An electron hops on a Bethe lattice with $Z$ neighbours per site, hopping amplitude $t^*/\sqrt Z$, and site energies $+V$ or $-V$ drawn with equal probability. The coherent potential approximation (CPA) replaces this disorder by a uniform medium with local Green function $G_c$; the exact disorder average is $\langle G\rangle$. How many neighbours are needed before $G_c$ is good to 1%? No panel plots that number, but two of them together contain it.

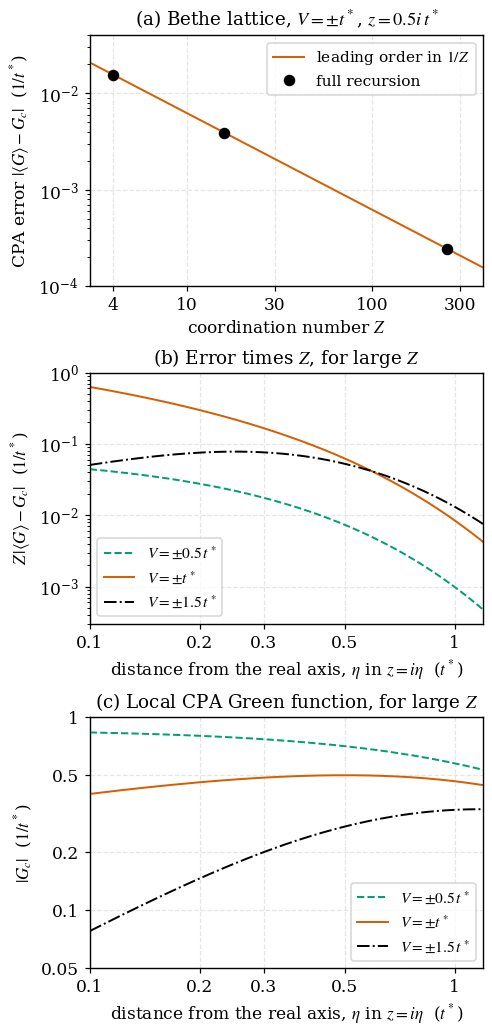

Three panels are stacked vertically, all with logarithmic axes.

**Panel (a)** shows the error $|\langle G\rangle-G_c|$ against $Z$, from 3 to 400, for $V=\pm t^*$ at complex energy $z=0.5i\,t^*$. A straight orange line, the leading order in $1/Z$, falls from about 0.02 to below 0.0002. Three black points from the full recursion, at $Z=4$, 16 and 256, lie on it.

**Panel (b)** shows the error multiplied by $Z$, against the distance $\eta$ from the real axis, from 0.1 to $1.2\,t^*$. The dashed teal curve ($V=\pm0.5\,t^*$) is lowest throughout and falls steadily from about 0.04. The solid orange curve ($V=\pm t^*$) starts more than ten times higher than either of the others and falls steeply. The dash-dotted black curve ($V=\pm1.5\,t^*$) is an arch: about 0.05 at the left edge, a maximum just below 0.08 near $\eta=0.25\,t^*$, then a descent that crosses the orange curve near $0.6\,t^*$.

**Panel (c)** shows $|G_c|$ over the same range of $\eta$. Teal is on top and sinks gently to the right. Orange forms a low, broad hump, starting at 0.4. Black is lowest, climbing from about 0.08 to about 0.33, where it levels off.

**What it means.** The line in (a) has slope $-1$, so the error is a coefficient divided by $Z$, and (b) plots that coefficient. Dividing it by the height in (c) gives the relative error times $Z$. An accuracy of 1% therefore needs

$$Z\approx100\times\frac{\text{height in (b)}}{\text{height in (c)}} .$$

For black at its maximum in (b), $0.078/0.18\approx0.43$, so $Z\approx43$. At the left edge, $0.05/0.08\approx0.63$, so $Z\approx63$. The absolute error shrinks towards the real axis while the relative error grows, because $G_c$ itself is vanishing: this alloy has a gap at the band centre.

The most demanding case is orange at the left edge, and the same division there gives its $Z$. At $V=\pm t^*$ the gap is just about to open, and the $1/Z$ expansion breaks down as $\eta\to0$. Panel (a) tests the leading order only at $\eta=0.5\,t^*$, so the left-edge results are leading-order estimates.